# Two waves meeting at the edge of a sphere

**Naledi:** This is the hydrogen 2s wave, $u(r)$ being $r$ times the radial function. Grey is the exact wave. Dashed black is its replacement, calculated at the same energy with a smooth potential inside $R$: a local part plus one projector. The replacement loses the inner node but joins grey at the dotted line.

**Emil:** And the projector does all the joining. It acts as a source inside the sphere. Blue, $u_0$, is the wave without that source; red, $a\,w$, is what the source adds. Follow blue to the dotted line and see what is left of it.

**Naledi:** I disagree. I think blue is still needed there.

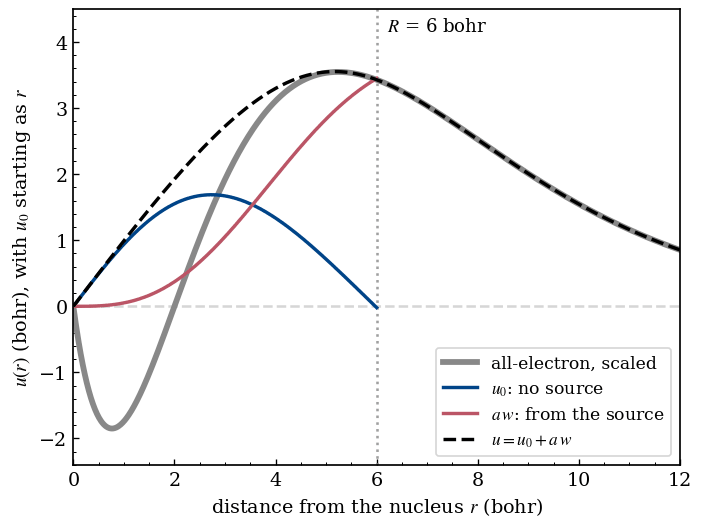

**Emil:** Needed for what? Red already reaches black at the line.

**Naledi:** It reaches the height. Now compare the directions in which red and black arrive.

**Emil:** Red is still climbing. Black is past its maximum and coming down.

**Naledi:** So red can't join the outer wave smoothly. Between 5 and 6 bohr it gains about 0.6, while blue loses about 0.7. The sum drops by about 0.1. Blue turns the wave downward.

**Emil:** Then I was reading only half of the matching. Red supplies the value, and blue makes the slope negative.

**Naledi:** And scattering depends on their ratio, $L = u'(R)/u(R)$. For the exact 2s wave,

$$L = \frac{1}{R} + \frac{1}{R-2} - \frac{1}{2} = -\frac{1}{12}\ \text{bohr}^{-1}$$

at $R = 6$ bohr. Red alone would give the wrong sign. Blue alone would give a huge ratio, because its slope is divided by almost nothing.

**Emil:** Is that division of labour a property of the atom?

**Naledi:** No. Here $w$ starts with zero value and zero slope, which is why red lies so flat near the nucleus. We could add some multiple of $u_0$ to the red curve and take the same multiple out of the blue one. Both coloured curves would change, but black would stay put, and so would $L$.